\section*{Question}

A gold contact metal presents one single-crystal face to an aqueous electrolyte containing the neutral molecule diethyl ether. Temperature $T$, pressure, strain of the metal and the chemical potentials of the electrolyte components are fixed. The relative activity of the ether is $x$, so that its chemical potential is $\mu=\mu^\circ+RT\ln x$.

Conventions: $\sigma$ is the charge on the metal per unit area. The potential $E$ of the metal is measured against a reference electrode of fixed potential, with its zero shifted to the potential of zero charge of the ether-free face. The adsorbed amount per unit area is $\Gamma=\Gamma_m\theta$, with constant $\Gamma_m$ and coverage $0<\theta<1$. The ether-free and the fully covered face carry the charges
\begin{equation}
\sigma_0=C_0E,\qquad \sigma_1=C_1(E-E_N),\qquad C_0>C_1>0,
\label{charges}
\end{equation}
with constant capacitances $C_0$, $C_1$ per unit area. The covered face is therefore uncharged at $E=E_N$. The lateral interaction parameter $a$ is independent of $E$, positive for attraction, and $a<2$. The abbreviation $w=RT\Gamma_m$ is used throughout.

Derive the adsorption coefficient $\beta(E)$, the potential $E_{\max}$ of strongest adsorption and the equilibrium capacitance $C=(\partial\sigma/\partial E)_\mu$
\begin{itemize}
\item[(a)] from the electrocapillary equation and an isotherm;
\item[(b)] by minimising the free energy of a site model.
\item[(c)] State what each route assumes.
\item[(d)] Locate the desorption peaks for a model parameter set.
\end{itemize}

\section*{(a) Thermodynamic route [8 marks]}

\textbf{Premises.} The interfacial tension $\gamma$, the reversible work of forming unit area, obeys the electrocapillary equation
\begin{equation}
d\gamma=-\sigma\,dE-\Gamma\,d\mu ,
\label{ecap}
\end{equation}
where the relative surface excess of the ether is identified with $\Gamma_m\theta$. The isotherm is congruent in $E$: the potential enters through $\beta$ alone,
\begin{equation}
\beta(E)\,x=f(\theta),\qquad f(\theta)=\frac{\theta}{1-\theta}\,e^{-2a\theta}.
\label{iso}
\end{equation}

\textbf{Step 1: lowering of the tension.} Differentiation of $\ln f$ gives
\begin{equation}
\frac{d\ln f}{d\theta}=\frac{1}{\theta(1-\theta)}-2a=\frac{1-2a\theta(1-\theta)}{\theta(1-\theta)} .
\label{slope}
\end{equation}
Because $\theta(1-\theta)\le 1/4$ and $a<2$, this is positive, and each $x$ belongs to one $\theta$. At fixed $E$, $d\mu=RT\,d\ln x=RT\,d\ln f$. Integrating Eq.~(\ref{ecap}) from the ether-free face, with tension $\gamma_0(E)$, gives
\begin{equation}
\gamma_0(E)-\gamma=w\int_0^\theta \theta'\,\frac{d\ln f}{d\theta'}\,d\theta'
=w\left[-\ln(1-\theta)-a\theta^2\right].
\label{pressure}
\end{equation}

\textbf{Step 2: charge.} Now $\mu$ is fixed and $E$ varies. Equation~(\ref{iso}) gives
\begin{equation}
\frac{d\ln f}{d\theta}\left(\frac{\partial\theta}{\partial E}\right)_\mu=\frac{d\ln\beta}{dE}.
\label{thetaE}
\end{equation}
With $\sigma=-(\partial\gamma/\partial E)_\mu$ and $\sigma_0=-d\gamma_0/dE$, Eq.~(\ref{pressure}) yields
\begin{equation}
\sigma=\sigma_0+w\,\theta\,\frac{d\ln f}{d\theta}\left(\frac{\partial\theta}{\partial E}\right)_\mu
=\sigma_0+w\,\theta\,\frac{d\ln\beta}{dE}.
\label{linear}
\end{equation}
The charge is linear in $\theta$ at fixed $E$. Its limit for $\theta\to1$ is $\sigma_1$, so
\begin{equation}
\sigma=\sigma_0(1-\theta)+\sigma_1\theta,\qquad
\frac{d\ln\beta}{dE}=\frac{\sigma_1-\sigma_0}{w}.
\label{two}
\end{equation}
This is the law of two capacitors in parallel, obtained here from congruence.

\textbf{Step 3: adsorption coefficient.} Equation~(\ref{charges}) gives $\sigma_1-\sigma_0=-(C_0-C_1)E-C_1E_N$. Integration from $E=0$, where $\beta=\beta_0$, gives
\begin{equation}
\ln\beta=\ln\beta_0-\frac{\frac12(C_0-C_1)E^2+C_1E_NE}{RT\Gamma_m}.
\label{beta}
\end{equation}
The slope of $\ln\beta$ vanishes where $\sigma_1=\sigma_0$, that is, at
\begin{equation}
E_{\max}=-\frac{C_1E_N}{C_0-C_1}.
\label{emax}
\end{equation}
The second derivative of $\ln\beta$ is $-(C_0-C_1)/w<0$, so this is a maximum.

\textbf{Step 4: capacitance.} Differentiating the first part of Eq.~(\ref{two}) at fixed $\mu$ gives
\begin{equation}
C=C_0(1-\theta)+C_1\theta+(\sigma_1-\sigma_0)\left(\frac{\partial\theta}{\partial E}\right)_\mu .
\end{equation}
Equations (\ref{slope}), (\ref{thetaE}) and (\ref{two}) supply the last factor, and
\begin{equation}
C=C_0(1-\theta)+C_1\theta+
\frac{(\sigma_1-\sigma_0)^2\,\theta(1-\theta)}{RT\Gamma_m\left[1-2a\theta(1-\theta)\right]} .
\label{cap}
\end{equation}

\section*{(b) Free-energy route [8 marks]}

\textbf{Premises.} The face consists of equal sites, $N_A\Gamma_m$ per unit area, each holding at most one ether molecule. A fraction $1-\theta$ of the area charges like the ether-free face and a fraction $\theta$ like the covered face, both at the same $E$. The molecules are distributed at random over the sites.

\textbf{Step 1: electrical part.} At fixed potential the relevant free energy of a capacitor is the charging work minus $\sigma E$. For the ether-free face this is
\begin{equation}
\frac{\sigma_0^2}{2C_0}-\sigma_0E=-\frac12C_0E^2 .
\end{equation}
On the covered face the potential at charge $\sigma_1$ is $E_N+\sigma_1/C_1$, so the corresponding quantity is
\begin{equation}
\frac{\sigma_1^2}{2C_1}+\sigma_1E_N-\sigma_1E=-\frac12C_1(E-E_N)^2 .
\end{equation}

\textbf{Step 2: configurational part.} For $M$ sites with $\theta M$ molecules there are $M!/[(\theta M)!\,((1-\theta)M)!]$ arrangements. Stirling's formula for large $M$ gives the entropy per unit area
\begin{equation}
s=-R\Gamma_m\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].
\end{equation}
Random placement makes the mean pair energy proportional to $\theta^2$; it is written $-aw\theta^2$. Let $g$ be the molar free energy of adsorbed ether on the uncharged covered face, without the configurational and pair terms and including the displacement of solvent.

\textbf{Step 3: minimisation.} The potential to be minimised at fixed $T$, $E$ and $\mu$ is, up to a constant,
\begin{eqnarray}
\omega(E,\theta)&=&-\frac{1-\theta}{2}C_0E^2-\frac{\theta}{2}C_1(E-E_N)^2+\Gamma_m\theta(g-\mu)\nonumber\\
&&{}+w\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)-a\theta^2\right].
\label{omega}
\end{eqnarray}
Subscripts on $\omega$ denote partial derivatives. The condition $\omega_\theta=0$ reads
\begin{equation}
\ln\frac{\theta}{1-\theta}-2a\theta=\frac{\mu-g}{RT}-\frac{C_0E^2-C_1(E-E_N)^2}{2w}.
\label{stat}
\end{equation}
The curvature
\begin{equation}
\omega_{\theta\theta}=w\left[\frac{1}{\theta(1-\theta)}-2a\right]
\label{curv}
\end{equation}
is positive for $a<2$, so the stationary point is the minimum. Inserting $\mu=\mu^\circ+RT\ln x$ and expanding the square turns the right-hand side of Eq.~(\ref{stat}) into $\ln x+\ln\beta$, with
\begin{equation}
\ln\beta=\underbrace{\frac{\mu^\circ-g}{RT}+\frac{C_1E_N^2}{2w}}_{\ln\beta_0}
-\frac{\frac12(C_0-C_1)E^2+C_1E_NE}{w}.
\end{equation}
The Frumkin isotherm and the coefficient of Eq.~(\ref{beta}) thus follow together. Completing the square gives
\begin{equation}
\ln\beta=\ln\beta_m-\frac{(C_0-C_1)(E-E_{\max})^2}{2w},\qquad
\ln\beta_m=\ln\beta_0+\frac{(C_1E_N)^2}{2w(C_0-C_1)},
\label{square}
\end{equation}
with $E_{\max}=-C_1E_N/(C_0-C_1)$, as in Eq.~(\ref{emax}).

\textbf{Step 4: capacitance.} Since $\omega_\theta=0$ at equilibrium, the charge is
\begin{equation}
\sigma=-\omega_E=C_0E(1-\theta)+C_1(E-E_N)\theta .
\end{equation}
Differentiating $\omega_\theta=0$ along the equilibrium line gives $\partial\theta/\partial E=-\omega_{E\theta}/\omega_{\theta\theta}$. Hence
\begin{equation}
C=-\omega_{EE}+\frac{\omega_{E\theta}^2}{\omega_{\theta\theta}} .
\end{equation}
Here $-\omega_{EE}=C_0(1-\theta)+C_1\theta$ and $\omega_{E\theta}=\sigma_0-\sigma_1$. With Eq.~(\ref{curv}) this is Eq.~(\ref{cap}). The added term is a square divided by a positive curvature, so it cannot be negative.

\section*{(c) What each route assumes [3 marks]}

\textbf{Both routes} assume adsorption equilibrium at every potential, constant $\Gamma_m$, an $a<2$ independent of $E$, and the linear charge laws of Eq.~(\ref{charges}).

\textbf{Route (a)} assumes the electrocapillary equation and the congruent isotherm. It uses no picture of sites and does not postulate parallel capacitors; the linear mixing of charges is a result. The specific form of $f$ enters the final capacitance through Eq.~(\ref{slope}). For another increasing $f$ with $f\propto\theta$ at small $\theta$, the same steps give the added term $(\sigma_1-\sigma_0)^2/(w\,d\ln f/d\theta)$.

\textbf{Route (b)} assumes parallel capacitors, equal sites and random mixing. It does not postulate an isotherm; the Frumkin form and its congruence in $E$ are results. Each route therefore proves a premise of the other.

\section*{(d) Desorption peaks [6 marks]}

Let $u=E-E_{\max}$ and $K=\beta_mx$. Equation~(\ref{square}) and the isotherm give
\begin{equation}
u^2=\frac{2w}{C_0-C_1}\left[\ln K-\ln f(\theta)\right].
\label{u}
\end{equation}
As $|u|$ grows, $\theta$ falls towards zero: the ether desorbs on both sides of $E_{\max}$. Since $\ln f(1/2)=-a$, half coverage is reached, for $\ln K+a>0$, at
\begin{equation}
u_{1/2}=\pm\sqrt{\frac{2RT\Gamma_m(\ln K+a)}{C_0-C_1}} .
\label{half}
\end{equation}
With $\sigma_1-\sigma_0=-(C_0-C_1)u$, Eq.~(\ref{cap}) gives at this point
\begin{equation}
C_{1/2}=\frac{C_0+C_1}{2}+\frac{(C_0-C_1)(\ln K+a)}{2-a}.
\label{chalf}
\end{equation}

\textbf{Position of the maximum.} Eliminating $u$ from Eq.~(\ref{cap}) gives
\begin{equation}
C(\theta)=C_0(1-\theta)+C_1\theta+2(C_0-C_1)\left[\ln K-\ln f\right]\frac{\theta(1-\theta)}{1-2a\theta(1-\theta)} .
\label{ctheta}
\end{equation}
For $\theta>1/2$ the first two terms together fall with $\theta$, and so do both factors of the last term. At $\theta=1/2$ the slope is $dC/d\theta=-3(C_0-C_1)$. For $\theta\to0$ the last term behaves as $2(C_0-C_1)\theta\ln(1/\theta)$ and outweighs the linear decrease, so $C$ approaches $C_0$ from above. The largest capacitance on each side therefore lies at a coverage between 0 and $1/2$, farther from $E_{\max}$ than the half-coverage potential.

\textbf{Numbers.} The temperature is 298 K. The parameters are assumed values of a model interface: $C_0=$ 0.4 F\,m$^{-2}$, $C_1=$ 0.08 F\,m$^{-2}$, $E_N=$ 0.2 V, $\Gamma_m=$ 4 × 10⁻⁶ mol\,m$^{-2}$, $a=$ 1 and $K=$ 20. They give:
\begin{itemize}
\item $RT\Gamma_m=$ 9.91 mJ\,m$^{-2}$ and $E_{\max}=$ −0.0500 V.
\item At $E_{\max}$ the isotherm gives $\theta=$ 0.993. The added term vanishes there, and $C=$ 0.0822 F\,m$^{-2}$.
\item Half coverage lies at $|u|=$ 0.498 V, with $C_{1/2}=$ 1.52 F\,m$^{-2}$.
\item The maximum of Eq.~(\ref{ctheta}) lies at $\theta=$ 0.453, hence at $|u|=$ 0.503 V, with $C=$ 1.54 F\,m$^{-2}$.
\end{itemize}
The two desorption peaks of the model stand at $E=$ −0.553 V and $E=$ 0.453 V. They are equally high and symmetric about $E_{\max}$, because Eqs.~(\ref{u}) and (\ref{ctheta}) contain $u$ through its square alone.

The equilibrium capacitance rises to a peak far above both $C_0$ and $C_1$, while the part $C_0(1-\theta)+C_1\theta$ alone only climbs from near $C_1$ towards $C_0$ as the ether desorbs. Both are plotted against $E$ around the peak at positive potential, with $a=$ 1, $K=$ 20 and the other parameters fixed at the values listed above. The gap between the curves is the added term of Eq.~(\ref{cap}); the peak at negative potential is the mirror image about $E_{\max}$.

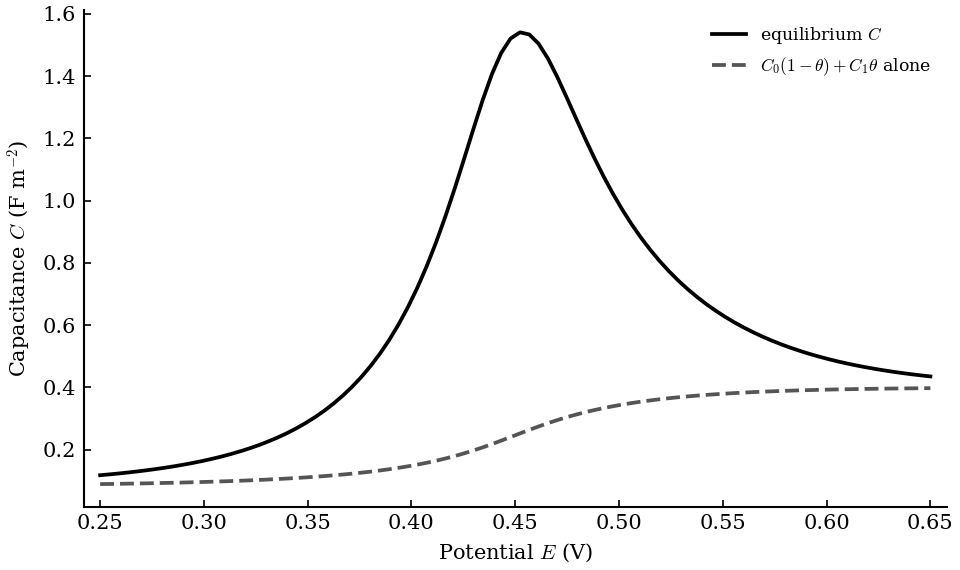

